\section{Permeability and time lag of a laminate}

A laminate separates water vapour at fixed pressure from a side kept dry. Two quantities describe what comes through: the steady flux, and the time lag by which the accumulated amount trails a flow that had been steady from the start. Both are derived here for any stack of layers. The steady flux depends on the sum of the layer resistances, while the lag also depends on where the sorption capacity sits within that resistance.

\subsection{Premises and conventions}

The coordinate $x$ runs through the laminate from the upstream face $x=0$ to the downstream face $x=L$. Transport is one-dimensional, and the flux $J$ is counted positive towards larger $x$. It is an amount of substance per area and time. The premises are as follows.

\begin{enumerate}
\item The temperature is uniform and constant. The concentration of dissolved water is $c(x,t)=K(x)\,p(x,t)$, where $K$ is the solubility and $p$ is the vapour pressure that would be in equilibrium with the material at $x$.
\item The solubility $K(x)$ and the diffusion coefficient $D(x)$ are independent of concentration and time. They are piecewise continuous and lie between positive bounds.
\item The flux is driven by the gradient of $p$:
\begin{equation}
J=-K D\,\frac{\partial p}{\partial x}. \label{eq:flux}
\end{equation}
\item Neighbouring layers are in sorption equilibrium at their interface, and no water is stored or consumed there. Hence $p$ and $J$ are continuous across interfaces, whereas $c$ jumps wherever $K$ jumps.
\item No water reacts inside the layers, so that
\begin{equation}
K\,\frac{\partial p}{\partial t}=-\frac{\partial J}{\partial x}. \label{eq:cons}
\end{equation}
\item The laminate is dry at first, $p(x,0)=0$. For $t>0$ the faces are held at $p(0,t)=p_0$ and $p(L,t)=0$.
\end{enumerate}

Inside a layer of constant $K$, equation \eqref{eq:flux} becomes Fick's first law $J=-D\,\partial c/\partial x$, because $K$ can be taken inside the derivative. Working with $p$ instead of $c$ gives one continuous unknown for the whole stack.

\subsection{Resistance and steady flux}

Define the resistance between two planes $x_1<x_2$, the total resistance and the total capacity by
\begin{equation}
R(x_1,x_2)=\int_{x_1}^{x_2}\frac{dx}{K D},\qquad R=R(0,L),\qquad S=\int_0^L K\,dx. \label{eq:defs}
\end{equation}
The resistance is additive because an integral over adjoining intervals is the sum of the integrals:
\begin{equation}
R(0,x)+R(x,L)=R. \label{eq:add}
\end{equation}

In the steady state, equation \eqref{eq:cons} gives $\partial J/\partial x=0$, so the flux has one value $J_\infty$ throughout. Dividing \eqref{eq:flux} by $KD$ and integrating from $x$ to $L$, where the pressure vanishes, gives
\begin{equation}
p_s(x)=J_\infty R(x,L).
\end{equation}
At $x=0$ the pressure is $p_0$, which fixes the flux. Therefore
\begin{equation}
J_\infty=\frac{p_0}{R},\qquad p_s(x)=p_0\,\frac{R(x,L)}{R}. \label{eq:steady}
\end{equation}

For layers of thickness $l_i$ with constant $K_i$ and $D_i$, the total resistance is
\begin{equation}
R=\sum_i r_i,\qquad r_i=\frac{l_i}{K_iD_i}. \label{eq:sum}
\end{equation}
The permeability of layer $i$ is $P_i=K_iD_i$. The effective permeability of the laminate, defined by $J_\infty=P\,p_0/L$, follows as
\begin{equation}
P=\frac{L}{R}=\frac{\sum_i l_i}{\sum_i l_i/P_i}.
\end{equation}
A sum does not depend on the order of its terms, so neither $J_\infty$ nor $P$ depends on the order of the layers.

\subsection{A balance that holds at every time}

The lag can be found without solving the transient problem. Integrate \eqref{eq:cons} from $x$ to the downstream face:
\begin{equation}
J(x,t)=J(L,t)+\frac{d}{dt}\int_x^L K(x')\,p(x',t)\,dx'. \label{eq:Jx}
\end{equation}
The flux at $x$ supplies the flux leaving the laminate and the growth of the amount stored in between.

Now divide \eqref{eq:Jx} by $K(x)D(x)$ and integrate over the whole laminate. By \eqref{eq:flux} the left side becomes
\begin{equation}
\int_0^L\frac{J}{KD}\,dx=-\int_0^L\frac{\partial p}{\partial x}\,dx=p_0 .
\end{equation}
The first term on the right becomes $R\,J(L,t)$. The second contains a double integral over the region $0<x<x'<L$. Doing the integral over $x$ first gives
\begin{equation}
\int_0^L\frac{dx}{K(x)D(x)}\int_x^L K(x')p(x',t)\,dx'
=\int_0^L K(x')\,R(0,x')\,p(x',t)\,dx'.
\end{equation}
Together these steps yield
\begin{equation}
p_0=R\,J(L,t)+\frac{d}{dt}\int_0^L K(x)R(0,x)\,p(x,t)\,dx. \label{eq:rate}
\end{equation}

Let $Q(t)=\int_0^t J(L,t')\,dt'$ be the amount per area that has left the downstream face. Integrate \eqref{eq:rate} from $0$ to $t$. The stored term vanishes at the start because the laminate is dry, which leaves
\begin{equation}
Q(t)=\frac{1}{R}\left[p_0t-\int_0^L K(x)R(0,x)\,p(x,t)\,dx\right]. \label{eq:balance}
\end{equation}

\subsection{The time lag}

The time lag $\theta$ is the intercept on the time axis of the straight line that $Q(t)$ approaches:
\begin{equation}
Q(t)\to J_\infty\,(t-\theta)\qquad(t\to\infty). \label{eq:def}
\end{equation}
If $p$ tends to $p_s$, which the next section proves, inserting \eqref{eq:steady} into \eqref{eq:balance} gives
\begin{equation}
\boxed{\;\theta=\frac{1}{R(0,L)}\int_0^L K(x)\,R(0,x)\,R(x,L)\,dx\;} \label{eq:lag}
\end{equation}
The pressure $p_0$ has cancelled. For a uniform layer, $R(0,x)=x/(KD)$ and $R(x,L)=(L-x)/(KD)$, and the integral gives $\theta=L^2/(6D)$.

Equation \eqref{eq:lag} weights each element of capacity $K\,dx$ by the product of the resistances on its two sides. By \eqref{eq:add} these two numbers have the fixed sum $R$, so their product is at most $R^2/4$. It follows that
\begin{equation}
\theta\le\frac{RS}{4}. \label{eq:max}
\end{equation}
Capacity counts most when half of the resistance lies on either side of it, and its weight goes to zero at the faces.

\subsection{Approach to the straight line}

Let $w=p-p_s$ be the departure from the steady profile. It vanishes at both faces for $t>0$. Because $p_s$ carries a uniform flux, $w$ obeys
\begin{equation}
K\,\frac{\partial w}{\partial t}=\frac{\partial}{\partial x}\left(KD\,\frac{\partial w}{\partial x}\right).
\end{equation}
Multiply by $2w$ and integrate by parts over each layer. The boundary terms cancel at the interfaces, where $w$ and $KD\,\partial w/\partial x$ are continuous, and vanish at the faces. With
\begin{equation}
N(t)=\int_0^L K w^2\,dx,\qquad I(t)=\int_0^L KD\left(\frac{\partial w}{\partial x}\right)^2dx,
\end{equation}
the result is
\begin{equation}
\frac{dN}{dt}=-2I. \label{eq:decay}
\end{equation}

A bound on $N$ in terms of $I$ turns this into a decay law. Since $w(0,t)=0$, the value $w(x,t)$ is the integral of $\partial w/\partial x$ from $0$ to $x$. Write the integrand as $(KD)^{-1/2}$ times $(KD)^{1/2}\,\partial w/\partial x$ and apply the Cauchy--Schwarz inequality. The same can be done from the other face, so that
\begin{equation}
\frac{w^2}{R(0,x)}\le\int_0^x KD\left(\frac{\partial w}{\partial x'}\right)^2dx',\qquad
\frac{w^2}{R(x,L)}\le\int_x^L KD\left(\frac{\partial w}{\partial x'}\right)^2dx'.
\end{equation}
Add the two inequalities and use \eqref{eq:add}:
\begin{equation}
w^2\le\frac{R(0,x)\,R(x,L)}{R}\,I .
\end{equation}
Multiplying by $K$ and integrating over $x$ produces the lag itself, $N\le\theta I$. Equation \eqref{eq:decay} then gives $dN/dt\le-2N/\theta$, and hence
\begin{equation}
N(t)\le N(0)\,e^{-2t/\theta}. \label{eq:N}
\end{equation}
Thus $N$ tends to zero.

To carry this over to $Q$, subtract the straight line from \eqref{eq:balance}. What remains is $-(1/R)\int_0^L K\,R(0,x)\,w\,dx$. Since $R(0,x)\le R$, its magnitude is at most $\int_0^L K|w|\,dx$, which by Cauchy--Schwarz is at most $\sqrt{S\,N}$. At the start $w=-p_s$ and $p_s\le p_0$, so $N(0)\le S\,p_0^2$. Therefore
\begin{equation}
\left|\,Q(t)-J_\infty(t-\theta)\,\right|\le S\,p_0\,e^{-t/\theta}. \label{eq:err}
\end{equation}
This proves \eqref{eq:def} with the lag \eqref{eq:lag}, and it tells how long to wait before the straight line may be used to a chosen accuracy.

\subsection{Reversing the flow}

Turning the laminate round replaces $K(x)$ by $K(L-x)$ and $D(x)$ by $D(L-x)$. In the turned laminate, the resistance upstream of $x$ is the old $R(L-x,L)$, and the resistance downstream of $x$ is the old $R(0,L-x)$. With $x'=L-x$ the new lag is
\begin{equation}
\theta'=\frac{1}{R}\int_0^L K(x')\,R(x',L)\,R(0,x')\,dx'=\theta .
\end{equation}
The lag is therefore the same for both flow directions, however asymmetric the stack. The steady flux is also the same, since $R$ is unchanged.

\subsection{Formula for discrete layers}

Let layer $i$ have resistance $r_i$ and capacity $s_i=K_il_i$. Let $a_i$ be the sum of the resistances upstream of it and $b_i$ the sum downstream. At the fraction $y$ of its thickness,
\begin{equation}
R(0,x)=a_i+r_iy,\qquad R(x,L)=b_i+r_i(1-y),\qquad K\,dx=s_i\,dy .
\end{equation}
The product integrates over $0<y<1$ with $\int y\,dy=\int(1-y)\,dy=1/2$ and $\int y(1-y)\,dy=1/6$. Summing over the layers gives
\begin{equation}
\theta=\frac1R\sum_i s_i\left[a_ib_i+\frac{r_i(a_i+b_i)}{2}+\frac{r_i^2}{6}\right]. \label{eq:layers}
\end{equation}

\subsection{When the order matters}

Exchange two neighbouring layers, 1 and 2, with layer 1 upstream at first. Let $a$ be the resistance upstream of the pair and $b$ the resistance downstream of it. The other layers keep their $a_i$ and $b_i$, because the pair has the same total resistance in either order. Within the pair, $a_i+b_i=R-r_i$ is also unchanged, so the products $a_ib_i$ are the terms that can change:
\begin{equation}
\begin{aligned}
\text{before:}\quad & s_1\,a(b+r_2)+s_2\,(a+r_1)b,\\
\text{after:}\quad & s_1\,(a+r_2)b+s_2\,a(b+r_1).
\end{aligned}
\end{equation}
Subtracting the first line from the second and dividing by $R$ gives the change of the lag:
\begin{equation}
\Delta\theta=\frac{(b-a)(s_1r_2-s_2r_1)}{R}. \label{eq:swap}
\end{equation}

The change vanishes if $a=b$, or if $s_1/r_1=s_2/r_2$. Since $s_i/r_i=K_i^2D_i$, the second condition compares $K^2D$ of the two layers. A laminate of two layers has $a=b=0$, so its lag does not depend on their order. This agrees with the reversal result, because exchanging two layers is the same as turning the laminate round. With three or more layers, an exchange that is not a mere reversal can change the lag.

\subsection{Illustration: SiO$_x$ on one face or on both faces of PET}

Consider a model substrate for a flexible transistor circuit: a film B of poly(ethylene terephthalate), PET, with two equal SiO$_x$ coats A. In the order AAB both coats lie on the upstream face. In the order ABA there is one on each face. The materials and thicknesses are the same, so the comparison isolates the effect of order.

All layer parameters are assumed. Each coat has thickness 50 nm, diffusion coefficient 10 nm$^2$/s and solubility 0.2 mol/(m$^3$\,Pa). The film has thickness 100 $\mu$m, diffusion coefficient 0.5 $\mu$m$^2$/s and solubility 0.1 mol/(m$^3$\,Pa). The upstream vapour pressure is set to 2000 Pa, and the circuit side is kept at zero vapour pressure.

\paragraph{Resistances and capacities.} From $r=l/(KD)$ and $s=Kl$:

\begin{center}
\begin{tabular}{lcc}
 & $r$ in GPa\,m$^2$\,s/mol & $s$ in $\mu$mol/(m$^2$\,Pa)\\
one coat A & 25.0 & 0.0100\\
film B & 2.00 & 10.0
\end{tabular}
\end{center}

The coats hold most of the resistance and the film most of the capacity. The total resistance is $R=2r_A+r_B=$ 52.0 GPa\,m$^2$\,s/mol in either order.

\paragraph{Steady flux.} With a molecular mass of 18.015 amu for water, $J_\infty=p_0/R$ corresponds to 59.9 mg/m$^2$ per day for both orders.

\paragraph{Time lags.} Equation \eqref{eq:layers} gives
\begin{equation}
\begin{aligned}
\theta_{AAB}&=\frac1R\left[s_A\left(2r_Ar_B+\tfrac43r_A^2\right)+s_B\left(r_Ar_B+\tfrac16r_B^2\right)\right],\\
\theta_{ABA}&=\frac1R\left[s_A\left(r_Ar_B+\tfrac43r_A^2\right)+s_B\left(r_A^2+r_Ar_B+\tfrac16r_B^2\right)\right].
\end{aligned}
\end{equation}
The values are $\theta_{AAB}=$ 2.76 h and $\theta_{ABA}=$ 36.1 h, a ratio of 13.1. Their difference, $r_A(s_Br_A-s_Ar_B)/R=$ 33.4 h, is what \eqref{eq:swap} gives for exchanging the inner coat with the film. In the order ABA, the film lies between two equal resistances, and the lag reaches 0.999 of the upper bound $RS/4$.

Thicker coats lengthen the lag steadily in the order ABA, whereas in the order AAB it soon levels off at a few hours. The figure shows both lags against the thickness $l_A$ of each coat, with the film thickness held at 100 $\mu$m and all diffusion coefficients and solubilities as above. The two curves meet at $l_A=0$, where only the bare film remains.

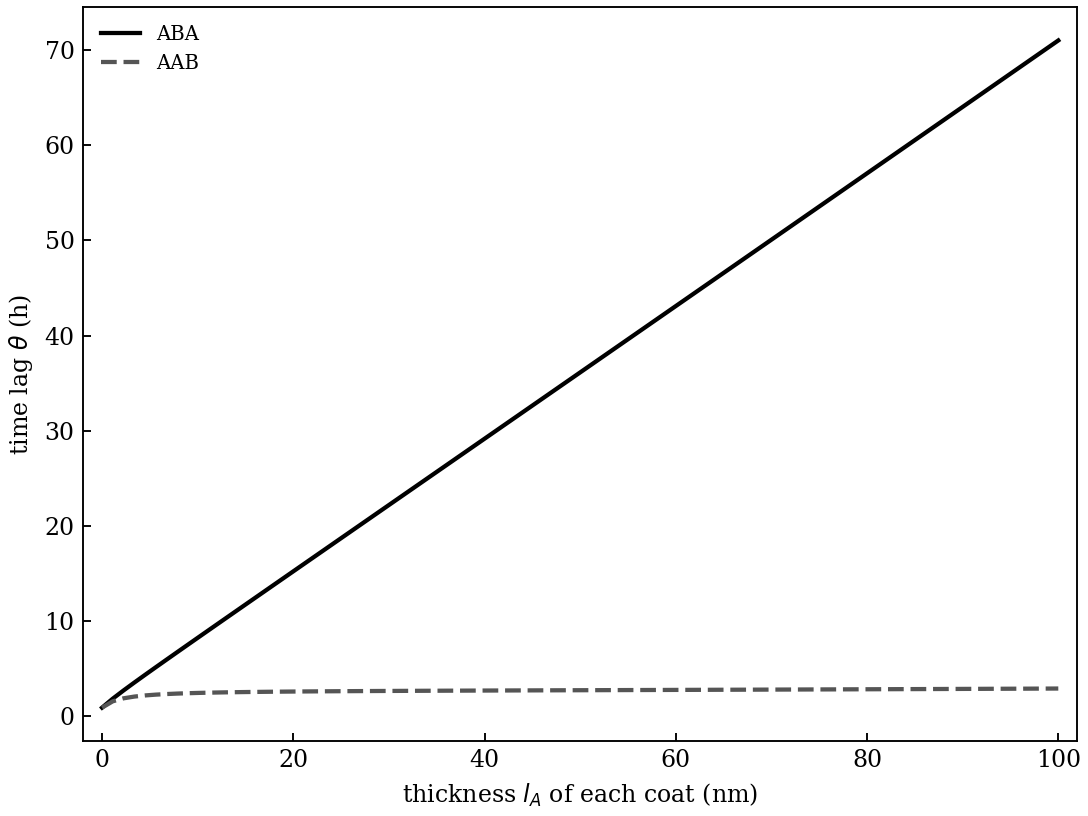

\paragraph{Amount passed.} After 10 days the straight line $J_\infty(t-\theta)$ gives 592 mg/m$^2$ for AAB and 509 mg/m$^2$ for ABA. By \eqref{eq:err} the error of the ABA value is at most 0.47 mg/m$^2$, and the bound for AAB is smaller. In this model, placing one coat on each face leaves the steady flux unchanged but delays the water by a further 33.4 h.